# Reading radius and charge lifetime from a charged nanocrystal's core line

Identical metal nanocrystals sit on a thin tunnel oxide. Photoemission from a core level leaves each with one positive charge, until an electron tunnels in through the oxide. How large are the nanocrystals, and how long does the charge stay?

## The data

Let $W$ be the shift of the Fermi-referenced binding energy from its value without charging, positive towards higher binding energy. The values below were made for this exercise and rounded to whole meV. They describe the distribution of $W$ after other broadening has been removed.

| Fraction of electrons with a smaller shift | Shift (meV) |
|---|---|
| $1/2$ | $W_a$ = 209 |
| $3/4$ | $W_b$ = 265 |
| $7/8$ | $W_c$ = 290 |

Each shift has an independent standard uncertainty $u$ = 2 meV, rounding included. The photoelectron's kinetic energy is $E_k$ = 20 eV, taken as free of error.

## The model

Each nanocrystal is an initially neutral conducting sphere of radius $R$. The oxide supplies electrons, but its effect on the electric field is left out. Charging the sphere from $0$ to $e$ costs

$$W_{\max}=\int_0^e\frac{Q\,dQ}{4\pi\varepsilon_0R}=\frac{e^2}{8\pi\varepsilon_0R}.$$

This is the shift if the charge stays until the electron is far away.

The electron leaves the surface at $t=0$ with constant speed $v=\sqrt{2E_k/m_e}$. As a model premise, the shift built up by the time it is at distance $r$ from the centre is $W_{\max}(1-R/r)$. Neutralisation at time $t$ stops the build-up, so with $r=R+vt$

$$W=W_{\max}\frac{vt}{R+vt}.$$

Neutralisation times follow the density $e^{-t/\tau}/\tau$.

**Predict:** which fraction of electrons has a shift below $W$?

Since $W$ grows with $t$, it is the fraction neutralised before $t=(R/v)\,W/(W_{\max}-W)$:

$$F(W)=1-\exp\!\left[-\frac{CW}{W_{\max}-W}\right],\qquad C=\frac{R}{v\tau}.$$

Differentiation gives the line shape for $0\le W<W_{\max}$:

$$P(W)=\frac{CW_{\max}}{(W_{\max}-W)^2}\exp\!\left[-\frac{CW}{W_{\max}-W}\right].$$

## Inverting two readings

**Predict:** how many readings fix $W_{\max}$ and $C$?

Two. Setting $F=1/2$ and $F=3/4$ gives

$$\frac{CW_a}{W_{\max}-W_a}=\ln2,\qquad \frac{CW_b}{W_{\max}-W_b}=2\ln2.$$

Eliminate $C$, and write $D=2W_a-W_b$:

$$W_{\max}=\frac{W_aW_b}{D},\qquad C=2\ln2\,\frac{W_b-W_a}{D}.$$

Positive solutions require $W_a<W_b<2W_a$, which the data satisfy. The results are $W_{\max}$ = 362 meV and $C$ = 0.507.

The radius follows from $R=e^2/(8\pi\varepsilon_0W_{\max})$, which gives 1.99 nm. The speed is 2.65 nm/fs, so $\tau=R/(vC)$ = 1.48 fs.

**Check before going on:** what should the third reading be?

At $F=7/8$ the exponent is $-3\ln2$, so

$$W_c=\frac{3\ln2}{C+3\ln2}\,W_{\max}.$$

This predicts 291 meV. It differs from the unused reading by less than $u$.

The unused reading falls close to the curve fixed by the other two, which is $F(W)$ drawn for $W_{\max}$ = 362 meV and $C$ = 0.507. The curve has almost levelled off at 1 before it reaches $W_{\max}$, so very few electrons show nearly the full shift.

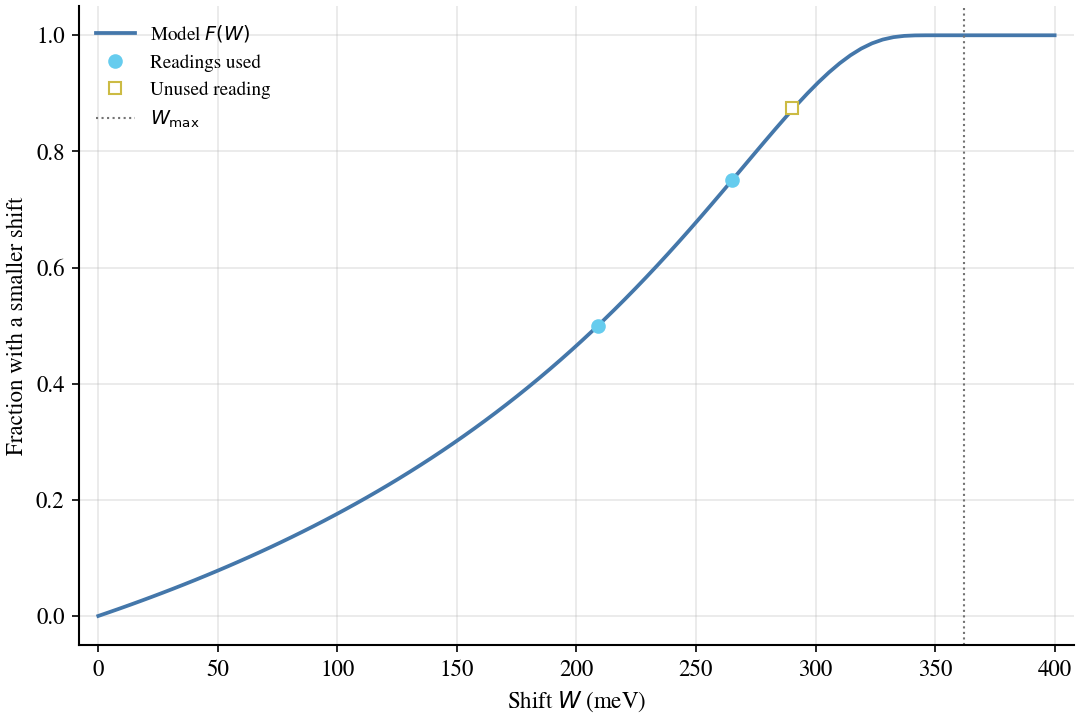

## Carrying the errors through

To first order in the errors, differentiate the two solutions:

$$\delta W_{\max}=\frac{-W_b^2\,\delta W_a+2W_a^2\,\delta W_b}{D^2},$$

$$\delta C=2\ln2\,\frac{-W_b\,\delta W_a+W_a\,\delta W_b}{D^2}.$$

Independent errors add in quadrature:

$$\sigma_{W_{\max}}=\frac{u\sqrt{W_b^4+4W_a^4}}{D^2},\qquad
\sigma_C=\frac{2\ln2\,u\sqrt{W_a^2+W_b^2}}{D^2}.$$

These are 9.6 meV and 0.040. Because $R\propto1/W_{\max}$, its relative uncertainty equals that of $W_{\max}$, so $\sigma_R$ = 0.053 nm.

**Predict:** may the relative uncertainties of $W_{\max}$ and $C$ be added in quadrature to obtain that of $\tau$?

No: both come from the same readings. Each reading's error moves $W_{\max}$ and $C$ in the same direction, and $\tau\propto1/(W_{\max}C)$, so the two effects reinforce each other. Return to the data instead:

$$\tau\propto\frac{D^2}{W_aW_b(W_b-W_a)}.$$

The logarithmic derivatives are

$$g_a=\frac4D-\frac1{W_a}+\frac1{W_b-W_a},$$

$$g_b=-\frac2D-\frac1{W_b}-\frac1{W_b-W_a},$$

and $\sigma_\tau/\tau=u\sqrt{g_a^2+g_b^2}$ = 10%. Treating $W_{\max}$ and $C$ as independent would have given 8.3%.

| Parameter | Estimate | Standard uncertainty |
|---|---|---|
| $R$ (nm) | 1.99 | 0.053 |
| $\tau$ (fs) | 1.48 | 0.15 |

## One more prediction

Give each nanocrystal eight times as many atoms at the same atomic density, keeping $v$ and $\tau$. **Does the median shift halve?**

With $N$ atoms, $R\propto N^{1/3}$, so $R$ doubles and $W_{\max}\propto N^{-1/3}$ halves. But $C$ also doubles. The new median,

$$\frac{\ln2}{2C+\ln2}\,\frac{W_{\max}}2,$$

is 73.5 meV, less than half of $W_a$: the larger sphere has a smaller full shift, and a smaller share of it builds up before neutralisation.